Electron-transfer relation for Gaussian electron-repulsion integrals

1. Premises and notation

Atomic units are used: lengths in bohr, exponents in bohr⁻², Coulomb integrals over normalised functions in hartree. The index i stands for x, y or z. A triple a = (a_x, a_y, a_z) of non-negative integers has the order |a| = a_x + a_y + a_z. The triple 1_i has 1 in place i and 0 elsewhere. In class labels such as [fs|ds], the letters s, p, d, f, g, h mean the orders 0 to 5.

A primitive Cartesian Gaussian with exponent α and centre A is

φ_a(r; α, A) = Π_i (r_i − A_i)^(a_i) · exp(−α|r − A|²).  (1)

The two-electron integral, with electron 1 to the left of the bar, is

[ab|cd] = ∬ φ_a(r₁; α, A) φ_b(r₁; β, B) v(r₁ − r₂) φ_c(r₂; γ, C) φ_d(r₂; δ, D) d³r₁ d³r₂.  (2)

Premises:

P1. The functions are primitive and unnormalised, as in (1). The exponents α, β, γ, δ are real and positive. The centres A, B, C, D are real and may coincide.

P2. The functions on B and D are of s type: b = d = 0.

P3. The kernel v is a function of the difference r₁ − r₂. It is absolutely integrable over bounded regions and bounded by a polynomial at large distance. The Coulomb kernel 1/|r₁ − r₂| meets these conditions.

Two capitals in a row denote a difference of position vectors: AB = A − B, CD = C − D, PA = P − A, and so on. A term with a negative index is zero.

The relation to be derived, with p = α + β and q = γ + δ, is

[a0|c+1_i,0] = −((β AB_i + δ CD_i)/q) [a0|c0] + (a_i/(2q)) [a−1_i,0|c0] + (c_i/(2q)) [a0|c−1_i,0] − (p/q) [a+1_i,0|c0].  (3)

The left side and the last term have the same total order, |a| + |c| + 1. They differ by one unit moved from electron 1 to electron 2, which is the transfer in the name.

2. Gaussian products

Define

P = (αA + βB)/p,  Q = (γC + δD)/q,
W = (pP + qQ)/(p + q),  ρ = pq/(p + q).  (4)

In one direction, expand and complete the square:

α(x − A_i)² + β(x − B_i)² = p(x − P_i)² + αA_i² + βB_i² − pP_i².

Since p(αA_i² + βB_i²) − (αA_i + βB_i)² = αβ AB_i², this becomes

α(x − A_i)² + β(x − B_i)² = p(x − P_i)² + (αβ/p) AB_i².  (5)

The same holds for the pair on C and D. By P2, the product of the four functions in (2) is therefore

Φ(r₁, r₂) = K Π_i (r₁ᵢ − A_i)^(a_i) (r₂ᵢ − C_i)^(c_i) · exp(−p|r₁ − P|² − q|r₂ − Q|²),  (6)

K = exp(−(αβ/p)|AB|² − (γδ/q)|CD|²).

The factor K does not depend on a or c. From (4), pP − pA = β(B − A), and likewise for Q, so

p PA_i = −β AB_i,  q QC_i = −δ CD_i.  (7)

3. Derivation from translational invariance

Step 1. Shift both electrons by a distance s along the unit vector e_i, and define

J(s) = ∬ Φ(r₁ + s e_i, r₂ + s e_i) v(r₁ − r₂) d³r₁ d³r₂.

Take the shifted positions as new integration variables. The Jacobian is 1 and r₁ − r₂ is unchanged. Hence J(s) = J(0) for every s.

Step 2. For |s| ≤ 1, the s-derivative of the shifted Φ is bounded by a fixed Gaussian in r₁ and r₂. By P3, this Gaussian times |v| is integrable. Dominated convergence then allows differentiation under the integral. Write x₁ and x₂ for the i-components of r₁ and r₂. The condition J′(0) = 0 reads

∬ (∂Φ/∂x₁ + ∂Φ/∂x₂) v(r₁ − r₂) d³r₁ d³r₂ = 0.  (8)

The kernel has not been differentiated, so the Coulomb singularity contributes no extra term.

Step 3. Differentiate the x₁-dependent factor of (6), using x₁ − P_i = (x₁ − A_i) − PA_i. With n = a_i,

∂/∂x₁ [(x₁ − A_i)ⁿ exp(−p(x₁ − P_i)²)]
= [n(x₁ − A_i)ⁿ⁻¹ + 2p PA_i (x₁ − A_i)ⁿ − 2p(x₁ − A_i)ⁿ⁺¹] exp(−p(x₁ − P_i)²).  (9)

Each term has the form (6) again, with a_i lowered, kept or raised. The x₁-derivative thus contributes to (8)

a_i [a−1_i,0|c0] + 2p PA_i [a0|c0] − 2p [a+1_i,0|c0].

The same calculation for x₂ contributes

c_i [a0|c−1_i,0] + 2q QC_i [a0|c0] − 2q [a0|c+1_i,0].

Step 4. Add the two contributions, set the sum to zero and divide by 2:

p [a+1_i,0|c0] + q [a0|c+1_i,0] = (p PA_i + q QC_i) [a0|c0] + (a_i/2) [a−1_i,0|c0] + (c_i/2) [a0|c−1_i,0].  (10)

Step 5. By (7), p PA_i + q QC_i = −(β AB_i + δ CD_i). Insert this, move the first term of (10) to the right and divide by q. The result is (3), valid under P1–P3.

Three consequences follow.

(i) The coefficients do not involve v. The same relation holds for every kernel that satisfies P3.

(ii) Equation (10) is symmetric under exchange of the two pairs. Solving it for [a+1_i,0|c0] gives the transfer from electron 2 to electron 1.

(iii) The coefficients depend on the exponents. The relation therefore connects integrals of one primitive quartet, and normalisation factors and contraction coefficients are applied afterwards.

Abbreviations for the rest of the text:

κ_i = −(β AB_i + δ CD_i)/q,  h = 1/(2q),  λ = p/q.

4. Reduction of the Coulomb integral to one variable

From here on v = 1/r₁₂, with r₁₂ = |r₁ − r₂|. The Gaussian integral gives

1/r₁₂ = (2/√π) ∫₀^∞ exp(−u² r₁₂²) du.  (11)

Insert (11) into (2). The integral converges absolutely, so Fubini's theorem allows the u-integration to be done last. At fixed u the integrand is a product of three factors, one for each direction. The factor for direction i contains exp(−E), with

E = p(x₁ − P_i)² + q(x₂ − Q_i)² + u²(x₁ − x₂)².  (12)

The quadratic part of E has the symmetric matrix M with

M₁₁ = p + u²,  M₂₂ = q + u²,  M₁₂ = −u².

Change the variable from u to t, with 0 ≤ t < 1:

u² = ρt²/(1 − t²),  du = √ρ (1 − t²)^(−3/2) dt,
det M = pq + (p + q)u² = pq/(1 − t²).  (13)

The minimum of E satisfies

p(x₁ − P_i) + u²(x₁ − x₂) = 0,  q(x₂ − Q_i) − u²(x₁ − x₂) = 0.

From (4), WP = −q PQ/(p + q) and WQ = p PQ/(p + q). The solution is

x₁* = P_i + t² WP_i,  x₂* = Q_i + t² WQ_i.  (14)

To verify it, note that x₁* − x₂* = (1 − t²) PQ_i. Then u²(x₁* − x₂*) = ρt² PQ_i, while p t² WP_i = −ρt² PQ_i and q t² WQ_i = ρt² PQ_i. Both conditions are met.

At the minimum, the first two terms of (12) sum to ρt⁴ PQ_i², and the third is ρt²(1 − t²) PQ_i². With y₁ = x₁ − x₁* and y₂ = x₂ − x₂*,

E = ρt² PQ_i² + Σ_jl M_jl y_j y_l,
∬ exp(−E) dx₁ dx₂ = π √((1 − t²)/(pq)) exp(−ρt² PQ_i²).  (15)

The second line uses the two-dimensional Gaussian integral π/√(det M). Inverting 2M with the help of (13) gives the symmetric matrix S = (2M)⁻¹:

S₁₁ = (1/(2p)) (1 − qt²/(p + q)),
S₂₂ = (1/(2q)) (1 − pt²/(p + q)),
S₁₂ = t²/(2(p + q)).  (16)

Let ⟨…⟩ denote the average over x₁ and x₂ with the weight exp(−E), normalised to 1. Define the two-dimensional factors

G_i(n, k; t) = ⟨(x₁ − A_i)ⁿ (x₂ − C_i)ᵏ⟩,  G_i(0, 0; t) = 1.  (17)

The three directions supply three factors (15). Their product contains (1 − t²)^(3/2), which cancels the power of 1 − t² in du. The remaining constant is (2/√π) √ρ π³/(pq)^(3/2). Therefore

[a0|c0] = Ω ∫₀¹ exp(−Tt²) Π_i G_i(a_i, c_i; t) dt,  (18)

Ω = 2π^(5/2) K/(pq √(p + q)),  T = ρ|PQ|².

For a = c = 0 this gives [00|00] = Ω F₀(T), where the Boys functions are

F_m(T) = ∫₀¹ t^(2m) exp(−Tt²) dt,  m = 0, 1, 2, …  (19)

5. The relation at fixed t

Let f be a polynomial in x₁ and x₂. Integration by parts has no boundary terms, because M is positive definite. With (15),

⟨∂f/∂x_j⟩ = ⟨f ∂E/∂x_j⟩ = 2 Σ_l M_jl ⟨y_l f⟩.

Multiply by S = (2M)⁻¹:

⟨y_j f⟩ = Σ_l S_jl ⟨∂f/∂x_l⟩.  (20)

Choose f = (x₁ − A_i)ⁿ (x₂ − C_i)ᵏ. By (14),

x₁ − A_i = y₁ + PA_i + t² WP_i,  x₂ − C_i = y₂ + QC_i + t² WQ_i.

Multiply f by each of these, average, and use (20). With the argument t suppressed, the two vertical recurrences are

G_i(n+1, k) = (PA_i + t² WP_i) G_i(n, k) + n S₁₁ G_i(n−1, k) + k S₁₂ G_i(n, k−1),  (21)

G_i(n, k+1) = (QC_i + t² WQ_i) G_i(n, k) + n S₁₂ G_i(n−1, k) + k S₂₂ G_i(n, k−1).  (22)

Every coefficient has degree at most 1 in t². By induction from G_i(0, 0) = 1, G_i(n, k) is a polynomial in t² of degree at most n + k. The recurrences extend to t = 1 by continuity.

Form p × (21) + q × (22). The variable t drops out of all three coefficients:

p WP_i + q WQ_i = (p + q)W_i − pP_i − qQ_i = 0,  (23a)

p S₁₁ + q S₁₂ = 1/2 − qt²/(2(p + q)) + qt²/(2(p + q)) = 1/2,  (23b)

p S₁₂ + q S₂₂ = pt²/(2(p + q)) + 1/2 − pt²/(2(p + q)) = 1/2.  (23c)

Equation (23a) removes t from the term with unchanged indices. Equations (23b) and (23c) remove it from the two lowered terms. Divide the combination by q and use (7):

G_i(n, k+1) = κ_i G_i(n, k) + n h G_i(n−1, k) + k h G_i(n, k−1) − λ G_i(n+1, k).  (24)

This is (3) for a single direction and a single value of t. It agrees with consequence (i), since exp(−u² r₁₂²) is itself a kernel that satisfies P3.

The multipliers p and q are fixed up to a common factor. For general multipliers μ₁ and μ₂, the coefficient of t² in μ₁S₁₁ + μ₂S₁₂ is (μ₂ − μ₁q/p)/(2(p + q)). Its vanishing requires μ₁ : μ₂ = p : q.

6. The relation at fixed m

Define the auxiliary integrals by inserting t^(2m) into (18):

[a0|c0]^(m) = Ω ∫₀¹ t^(2m) exp(−Tt²) Π_i G_i(a_i, c_i; t) dt.  (25)

The case m = 0 is the Coulomb integral, and [00|00]^(m) = Ω F_m(T).

Multiply (21) by Ω t^(2m) exp(−Tt²) and by the factors G of the other two directions, then integrate over t. Each factor t² in a coefficient raises m by one. The result is the Obara–Saika recurrence

[a+1_i,0|c0]^(m) = PA_i [a0|c0]^(m) + WP_i [a0|c0]^(m+1)
 + (a_i/(2p)) ([a−1_i,0|c0]^(m) − (q/(p + q)) [a−1_i,0|c0]^(m+1))
 + (c_i/(2(p + q))) [a0|c−1_i,0]^(m+1).  (26)

Apply the same operation to (24). Its coefficients contain no t and pass through the integral, so m is unchanged:

[a0|c+1_i,0]^(m) = κ_i [a0|c0]^(m) + a_i h [a−1_i,0|c0]^(m) + c_i h [a0|c−1_i,0]^(m) − λ [a+1_i,0|c0]^(m).  (27)

Hence the work separates into two stages. Equation (26) with c = 0 builds the source integrals [a0|00]^(0) from the Boys functions. Equation (27) then builds up c at m = 0, with no reference to higher m.

7. The relation at each Rys root

Put z = t². The measure exp(−Tt²) dt becomes exp(−Tz) dz/(2√z). It is positive on 0 < z < 1 and has the moments F_m(T).

By the theorem of Gaussian quadrature for a positive measure, for each N there are N distinct nodes z_ν in (0, 1) and positive weights w_ν such that

∫₀¹ exp(−Tt²) f(t²) dt = Σ_ν w_ν f(z_ν)  (28)

for every polynomial f of degree at most 2N − 1. The numbers t_ν = √z_ν are the Rys roots.

The nodes follow from the moments. Define N × N matrices H⁰ and H¹ with entries F_(j+l) and F_(j+l+1), for j, l = 0, …, N − 1. Let V have the entries V_jν = (z_ν)ʲ. Applying (28) to powers of z gives

H⁰ = V diag(w_ν) Vᵀ,  H¹ = V diag(w_ν z_ν) Vᵀ.

Thus det(H¹ − zH⁰) = (det V)² Π_ν w_ν(z_ν − z). The Vandermonde determinant det V is non-zero for distinct nodes. Nodes and weights are therefore fixed by

det(H¹ − zH⁰) = 0,  Σ_ν w_ν (z_ν)ʲ = F_j(T) for j = 0, …, N − 1.  (29)

They depend on T and N and not on a or c.

The product of the three G_i in (18) has degree at most L = |a| + |c| in z. For 2N − 1 ≥ L, equation (28) gives

[a0|c0] = Ω Σ_ν w_ν Π_i G_i(a_i, c_i; t_ν).  (30)

Equation (24) holds for every t, so it holds at each root separately:

G_i(n, k+1; t_ν) = κ_i G_i(n, k; t_ν) + n h G_i(n−1, k; t_ν) + k h G_i(n, k−1; t_ν) − λ G_i(n+1, k; t_ν).  (31)

The coefficients are the same for all roots. The transfer may thus be made before or after the sum in (30), with the same result. No term on the right of (3) has a higher total order than the left side, so an N that suffices for the target suffices for its sources.

8. Building the class [fs|ds]

One use of (3) raises |c| by one and draws on the orders |a| − 1, |a| and |a| + 1. Let the target have |a| = l_a and |c| = l_c. By induction downward from the target, at the level |c| = k it suffices to know the orders

max(0, l_a − l_c + k) ≤ |a| ≤ l_a + l_c − k.

For l_a = 3 and l_c = 2 the levels are:

k = 0: [ps|ss], [ds|ss], [fs|ss], [gs|ss], [hs|ss]
k = 1: [ds|ps], [fs|ps], [gs|ps]
k = 2: [fs|ds]

Take the component a = (3, 0, 0), c = (2, 0, 0). Both steps are along x, so write κ = κ_x. For a = (n, 0, 0), let X_n be the integral with c = 0 and Y_n the integral with c = (1, 0, 0). Let Z be the target. Equation (3) gives

Y_n = κ X_n + n h X_(n−1) − λ X_(n+1),  n = 2, 3, 4,  (32)

Z = κ Y₃ + 3h Y₂ + h X₃ − λ Y₄.  (33)

The term h X₃ is the c_i term of (3), which is absent from the first step. Insert (32) into (33) and collect the sources:

Z = 6h² X₁ + 6hκ X₂ + (κ² + h − 7hλ) X₃ − 2κλ X₄ + λ² X₅.  (34)

Call the five terms of (34) Z₁, …, Z₅. Suppose each X_n carries a relative error of at most ε, the coefficients carry none, and Z ≠ 0. The triangle inequality bounds the resulting error ΔZ:

|ΔZ|/|Z| ≤ Rε,  R = (|Z₁| + … + |Z₅|)/|Z|.  (35)

Normalisation comes last. From ∫ x²ⁿ exp(−2αx²) dx = (2n − 1)!! (4α)⁻ⁿ √(π/(2α)), taken over the real line with (−1)!! = 1, the factor that normalises (1) is

η(a, α) = (2α/π)^(3/4) (4α)^(|a|/2) / √(Π_i (2a_i − 1)!!).  (36)

9. Numerical illustration: [fs|ds] for Ti–O in TiO₂

Model. One Ti site and two O sites are placed in a cell with the compiled lattice constants of rutile TiO₂, a_L = 4.59308 Å and c_L = 2.95889 Å (Burdett 1987). The following positions are assumed, with an assumed fractional coordinate ξ = 0.3:

Ti: A = C = (0, 0, 0)
first O: B = (ξa_L, ξa_L, 0)
second O: D = ((1/2 − ξ)a_L, −(1/2 − ξ)a_L, c_L/2)

The model's Ti–O distances are 1.949 Å and 1.969 Å. The assumed exponents, in bohr⁻², are α = 1.0 for the f function on Ti, γ = 0.5 for the d function on Ti, and β = 0.3 and δ = 0.4 for the s functions on the O sites. All results below belong to this model.

Pair quantities. In atomic units:

p = 1.3,  q = 0.90,  ρ = 0.53182
AB_x = −2.6039,  CD_x = −1.7359
PA_x = 0.60090,  QC_x = 0.77153
WP_x = 0.069801,  WQ_x = −0.10082
T = 1.8383,  K = 0.0020181,  Ω = 0.040686

The transfer coefficients are κ = 1.63949, h = 0.555556 and λ = 1.44444.

Roots. The total order is L = 5, so N = 3 suffices. Equation (29) gives

z₁ = 0.0442167,  w₁ = 0.384674
z₂ = 0.370219,  w₂ = 0.186383
z₃ = 0.831849,  w₃ = 0.0465131

Sources. For the chosen component G_y = G_z = 1. Recurrence (21) with k = 0 supplies G_x(n, 0; t_ν), and the sum (30) gives

X₁ = 0.0154526
X₂ = 0.0183756
X₃ = 0.0221692
X₄ = 0.0331160
X₅ = 0.0517374

First transfer, by (32):

Y₂ = 0.0152740,  Y₃ = 0.0191379,  Y₄ = 0.0288266

Second transfer, by (33), with the four terms in order:

Z = 0.031376 + 0.025457 + 0.012316 − 0.041638 = 0.027511.

The error factor of (35) is R = 16.2.

Check at each root. The factor G_x(3, 2; t_ν) is computed from the G_x(n, 0; t_ν) in two ways, by the transfer (31) and by the vertical recurrence (22):

ν = 1: transfer 1.05643, vertical 1.05643
ν = 2: transfer 1.12985, vertical 1.12985
ν = 3: transfer 1.27297, vertical 1.27297

Summing these with (30) gives Z = 0.027511.

The transfer (24) gives G_x(3, 2; t) at every t with the same coefficients, here κ = 1.63949, h = 0.555556 and λ = 1.44444. The plot shows this factor and its contributions against t for the model's exponents and positions, with the two lowered terms taken together. Each contribution varies with t and the negative one cancels more than half of the positive ones; the sum passes through the values that the vertical recurrence (22) gives at the three Rys roots.

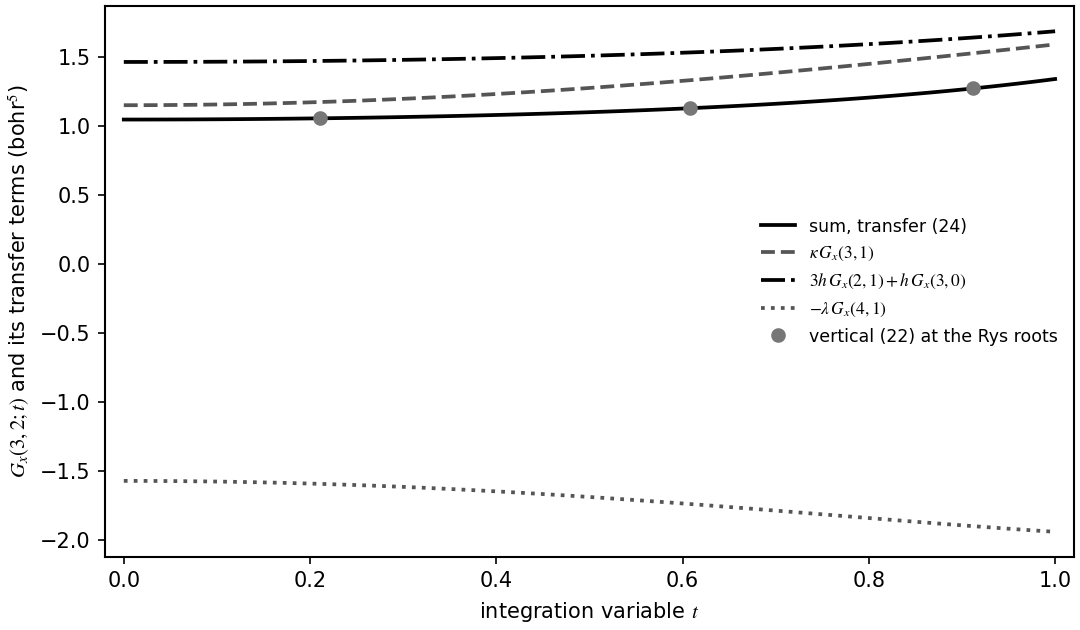

Check without recurrences. For g = exp(−α(x − A_x)²), direct differentiation gives

(x − A_x)³ g = (1/(8α³)) ∂³g/∂A_x³ + (3/(4α²)) ∂g/∂A_x.

For g = exp(−γ(x − C_x)²) it gives

(x − C_x)² g = (1/(4γ²)) ∂²g/∂C_x² + g/(2γ).

Apply both operators to [00|00] = Ω F₀(T), treating A_x and C_x as independent and setting them to zero afterwards. Numerical integration over t then gives Z = 0.027511, in agreement with the transfer relation.

Result. The product of the four factors (36) is 0.074605. The normalised integral of the model, with the Cartesian f_xxx and d_xx functions on Ti and one s function on each O site, is

[f_xxx s|d_xx s] = 0.002052 hartree = 0.05585 eV.